CHIREIX OUTPHASING LOADS AND COMPENSATED POWER FACTOR

STATEMENT

Two sinusoidal voltage sources of equal amplitude V drive the two ends of a resistor R. Their phasors, taken against a common reference node, are

V₁ = V e^(jθ), V₂ = −V e^(−jθ), 0 ≤ θ < π/2.

The minus sign makes the sources push-pull at θ = 0. With both sources running, the resistor presents to them the admittances

Y₁ = (2 cos²θ − j sin 2θ)/R, Y₂ = (2 cos²θ + j sin 2θ)/R.

A shunt susceptance +b/R at source 1 (a capacitor) and −b/R at source 2 (an inductor), with b ≥ 0, give both sources the same power factor

PF = 2 cos²θ / √[4 cos⁴θ + (sin 2θ − b)²].

For 0 < b < 1 the power factor is unity at two angles, θ₋ and θ₊ = π/2 − θ₋, both satisfying sin 2θ = b. Between them it falls to the minimum

PF_min = 2b/(1 + b²), at tan θ = 1/b.

For b = 1 the two angles merge at π/4. For b > 1 there is no angle of unity power factor.

CONVENTIONS AND PREMISES

Phasors are peak values with time factor e^(jωt), so a capacitor has positive susceptance. Currents count as positive when they leave a source and enter the network. The admittance seen by a source is its current divided by its own voltage while the other source also runs. The power factor is mean power divided by the product of rms voltage and rms current.

The sources have zero internal impedance, the shunt elements are linear and lossless, and the circuit is in steady state at one frequency. In the transmitter model below, each LDMOS stage is represented by such a source at the carrier frequency.

If source 2 is written without the minus sign, the load admittances become (2 sin²θ ± j sin 2θ)/R, with the upper sign for source 1. This is the same circuit with θ replaced by π/2 − θ and the roles of the two sources exchanged.

THE SMALLEST MODEL

The model has two driven nodes, one resistor between them, one capacitor from node 1 to the reference and one inductor from node 2 to the reference. No part can be dropped. A relative phase needs two sources, and delivered power needs the resistor. A shunt element across an ideal voltage source changes the current of that source alone. Since both load susceptances are nonzero for 0 < θ < π/2, shunt compensation of both sources needs one element at each.

The model is set for a transmitter whose carrier has half the largest output amplitude, so that an envelope proportional to 1 + cos Ωt just reaches the top. The voltage across R has amplitude (2 cos θ)V. The carrier state is therefore cos θ = 1/2, or θ = π/3. Unity power factor at the carrier requires

b = sin(2π/3) = √3/2.

The second angle of unity power factor is then π/6. In units of 1/R, the nodal matrix of the model is

A = [ 1 + j√3/2, −1 ; −1, 1 − j√3/2 ],

and the source currents are (I₁, I₂)ᵀ = (1/R) A (V₁, V₂)ᵀ. Dividing the first current by V₁ gives the normalised admittance

y₁ = R I₁/V₁ = 1 + j√3/2 + e^(−2jθ).

Its closed-form values are:

θ = 0: y₁ = 2 + j√3/2, PF = 4/√19
θ = π/6: y₁ = 3/2, PF = 1
θ = π/4: y₁ = 1 − j(1 − √3/2), PF = 1/√(11/4 − √3)
θ = arctan(2/√3): y₁ = 6/7 − j√3/14, PF = 4√3/7
θ = π/3: y₁ = 1/2, PF = 1

The second source has y₂ equal to the complex conjugate of y₁, hence the same power factor.

COMPARISON WITH THE GENERAL STATEMENT

The first number in each line comes from the nodal matrix of the model. The second comes from the general formula with b = √3/2.

θ = 0: 0.91766 and 0.91766
θ = π/6: 1.0000 and 1.0000
θ = π/4: 0.99114 and 0.99114
θ = arctan(2/√3): 0.98974 and 0.98974
θ = π/3: 1.0000 and 1.0000

The fourth line is the minimum between the two angles of unity power factor. The general expression 2b/(1 + b²) gives √3/(7/4) = 4√3/7 there, in agreement with the closed form of the model.

NUMBERS FOR THE TRANSMITTER MODEL

The carrier frequency is 1 MHz. The assumed source amplitude is 40 V and the assumed differential load is 10 Ω. The shunt elements follow from ωC = b/R and 1/(ωL) = b/R:

C = b/(2πfR) = 13.8 nF,
L = R/(2πfb) = 1.84 µH.

The power delivered to R is

P = |V₁ − V₂|²/(2R) = 2(V cos θ)²/R.

It is 320 W at θ = 0 and 80 W at the carrier, a difference of 10 log₁₀ 4 = 6.02 dB.

The current amplitude of each source is (V/R)|y₁|. Without the shunt elements, |y₁| = |1 + e^(−2jθ)| = 2 cos θ, and the power factor is cos θ. The amplitudes are:

Carrier, uncompensated: 4 A
Carrier, compensated: 2 A
Top, uncompensated: 8 A
Top, compensated: 8.72 A

At the carrier, compensation halves the source current while the delivered power stays the same. At the top it raises the current, because the load is then purely conductive and the shunt element adds a reactive part.

PROOF OF THE LOAD ADMITTANCES

The current leaving source 1 through R is (V₁ − V₂)/R. Division by V₁ gives

Y₁ = (1 − V₂/V₁)/R = (1 + e^(−2jθ))/R.

With 1 + cos 2θ = 2 cos²θ this becomes

Y₁ = (2 cos²θ − j sin 2θ)/R.

The current leaving source 2 through R is (V₂ − V₁)/R. Since V₁/V₂ = −e^(2jθ),

Y₂ = (1 + e^(2jθ))/R = (2 cos²θ + j sin 2θ)/R.

For 0 < θ < π/2, source 1 sees an inductive load and source 2 a capacitive one. Their reactive powers cancel in the sum, as they must for a resistor. Their mean powers are equal, each being V² cos²θ/R, and add up to the P given above.

PROOF OF THE COMPENSATED POWER FACTOR

Shunt admittances add. With the capacitor at source 1 and the inductor at source 2,

R Y₁′ = 2 cos²θ − j(sin 2θ − b),
R Y₂′ = 2 cos²θ + j(sin 2θ − b).

A source of amplitude V that sees an admittance Y delivers the mean power V² Re Y/2. The product of its rms voltage and rms current is V²|Y|/2. Hence PF = Re Y/|Y|, which is the stated formula for both sources.

The assignment of the elements matters. Exchanging capacitor and inductor replaces b by −b, so the reactive term becomes sin 2θ + b. At the carrier of the model the power factor would then be 1/√13 = 0.277 instead of 1.

The same result follows from waveforms. Let φ = ωt, and measure voltages in units of V and currents in units of V/R. Then

v₁ = cos(φ + θ), v₂ = −cos(φ − θ),
i₁ = v₁ − v₂ + b dv₁/dφ,
i₂ = v₂ − v₁ − b sin(φ − θ).

The last term of i₂ is the inductor current, b times the zero-mean integral of v₂ over φ. Integration over one period at θ = π/4 with b = √3/2 gives power factors of 0.99114 for source 1 and 0.99114 for source 2, matching the third line of the comparison.

PROOF OF THE UNITY ANGLES AND THE MINIMUM

For θ < π/2 the conductance is positive, so PF = 1 exactly when sin 2θ = b. On this range 2θ runs from 0 up to π. The equation therefore has two solutions for 0 < b < 1, one for b = 1 and none for b > 1. The two solutions add up to π/2.

Set x = tan θ and divide the reactive part by the conductive part. From sin 2θ/(2 cos²θ) = x and 1/cos²θ = 1 + x²,

q = (sin 2θ − b)/(2 cos²θ) = x − (b/2)(1 + x²),
PF = 1/√(1 + q²).

For b > 0, q is a downward parabola in x. Its zeros are

x∓ = [1 ∓ √(1 − b²)]/b,

with product 1. Between the zeros q is positive and has its maximum at x = 1/b, where q = (1 − b²)/(2b). Since

1 + (1 − b²)²/(4b²) = (1 + b²)²/(4b²),

the smallest power factor between the zeros is 2b/(1 + b²).

From θ = 0 up to θ₋, q rises from −b/2 to 0. Over the full range 0 ≤ θ ≤ θ₊, the largest |q| is thus the larger of b/2 and (1 − b²)/(2b). These are equal at b = 1/√2. For the model, b = √3/2 exceeds this value, so the lowest power factor on the range is the one at the top, 4/√19.

CONSEQUENCES FOR CHOOSING b

Let p = cos²θ be the output power divided by its largest value. Unity power factor at a chosen p requires

b = sin 2θ = 2√[p(1 − p)].

The expression is unchanged when p is replaced by 1 − p, so the second point of unity power factor lies at 1 − p. The carrier at p = 1/4 gives b = √3/2 and places the other point at p = 3/4.

For b > 0, compensation raises the power factor when |sin 2θ − b| < sin 2θ, that is, when sin 2θ > b/2. In the model this interval runs from θ = 12.8° to θ = 77.2°. Outside it, the added susceptance exceeds twice the load susceptance in magnitude, and the compensated source carries more current than the uncompensated one for the same delivered power.

The condition sin 2θ > b/2 is illustrated by plotting the power factor against θ, with b held at √3/2 for the compensated sources and with the shunt elements absent for the uncompensated ones. The curves cross at the two marked angles, and between these the compensated power factor is the higher. It reaches unity at θ = π/6 and θ = π/3, with only a shallow dip to 0.990 between them.

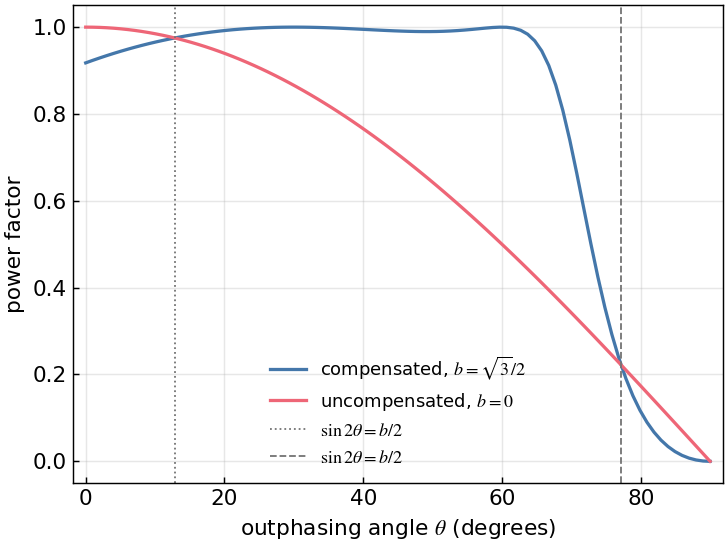

